# Composition of a two-mode alloy from its phonon absorption

In many mixed crystals $\mathrm{A}_x\mathrm{B}_{1-x}\mathrm{C}$, the two kinds of bond keep separate optical vibrations. Instead of one band that slides from the frequency of pure BC to that of pure AC, the infrared spectrum has two bands, and composition shifts weight from one to the other. This is called two-mode behaviour. It allows the fraction $x$ of A to be determined from the shape of a single spectrum.

The relevant quantity is the imaginary part of the dielectric function, $\mathrm{Im}\,\varepsilon$, which for weak damping peaks at the frequencies of the transverse optical phonons. If each band is a damped oscillator, its height is

$$h_i \approx \frac{S_i}{\gamma\,\omega_i},$$

where $S_i$ is the oscillator strength, $\omega_i$ the frequency and $\gamma$ the damping. Index 1 denotes the A–C band and index 2 the B–C band. Each strength is proportional to the number of its bonds, so $S_1 \propto x$ and $S_2 \propto 1-x$. With the same damping for both bands, $\gamma$ cancels from the ratio:

$$\frac{h_1}{h_2} = K\,\frac{x}{1-x}.$$

The factor $K$ accounts for the different strengths and frequencies of the two bonds. It is nearly constant, because the band frequencies change by only a few per cent with composition.

## Reading the composition

The example below is a model calculation with constants close to those of GaAs$_{1-x}$P$_x$. The A–C bond is GaP-like and gives the right-hand band; the B–C bond is GaAs-like and gives the left-hand one. The black "sample" curve comes from the same model, with its composition withheld.

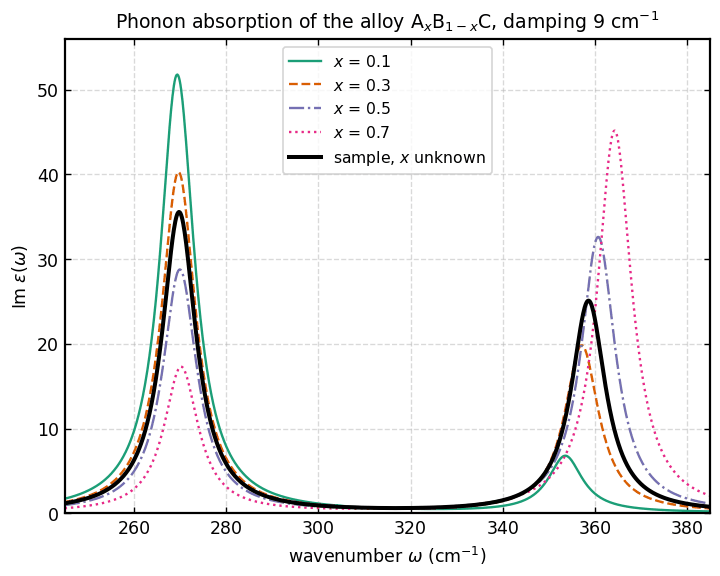

The black curve can first be compared with the dashed orange one, for $x = 0.3$. Its left peak is lower and its right peak is higher. A change in the common damping would move both heights in the same direction, so damping alone cannot account for the difference. A transfer of strength from B–C to A–C bonds does, and it places the sample above $x = 0.3$. The same comparison with the dash-dotted blue curve places it below $x = 0.5$.

The blue curve also supplies the calibration. At $x = 0.5$ the factor $x/(1-x)$ equals one, so the height of the right blue peak divided by that of the left one is $K$ itself, about 1.13. Equal numbers of bonds therefore do not give equal peaks. In the model, the A–C oscillator is 1.52 times as strong per unit of composition, but its higher frequency reduces its peak height by a factor of about 0.75. The product, 1.14, agrees with the value read from the curve.

For the black curve, the same division of right height by left height gives about 0.70. Hence

$$\frac{x}{1-x} \approx \frac{0.70}{1.13} \approx 0.62, \qquad x \approx \frac{0.62}{1.62} \approx 0.38.$$

Reading errors of half a unit in each height leave an uncertainty of roughly 0.02. No absolute intensity scale is needed: a constant factor multiplying the whole spectrum would cancel, just as the common damping does.

## An independent check from the frequency

The peak positions contain a second measure of composition, but only one of the bands is useful for it. Across the four reference curves the left maximum stays almost fixed, while the right maximum moves steadily upward as A is added. In the model, its frequency follows

$$\omega_1 = 351.8\ \mathrm{cm^{-1}} + x \times 17.8\ \mathrm{cm^{-1}}.$$

The first term is the vibration of an isolated A atom in BC; the sum reaches the transverse phonon of pure AC at $x = 1$. The position of the right black maximum on the horizontal axis, inserted into this relation, yields $x$ without any use of peak heights. A reading error of $0.5\ \mathrm{cm^{-1}}$ changes the result by about 0.03, so this estimate is somewhat coarser than the one from the height ratio, with which it should agree within that margin.

The two estimates respond to different disturbances, which makes their comparison valuable for real samples. Strain or a change of temperature can shift a phonon frequency and so imitate a change of composition in the second method. Unequal damping of the two bands distorts the first, since the broader band loses height without losing strength. The remedy is to replace each height by the product of height and full width at half maximum, which is proportional to $S_i/\omega_i$ and no longer depends on the damping. Here agreement between the methods checks the readings only, because sample and references share one model; in a measured spectrum it would also test the assumed strengths and the linear frequency law.

Cost: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
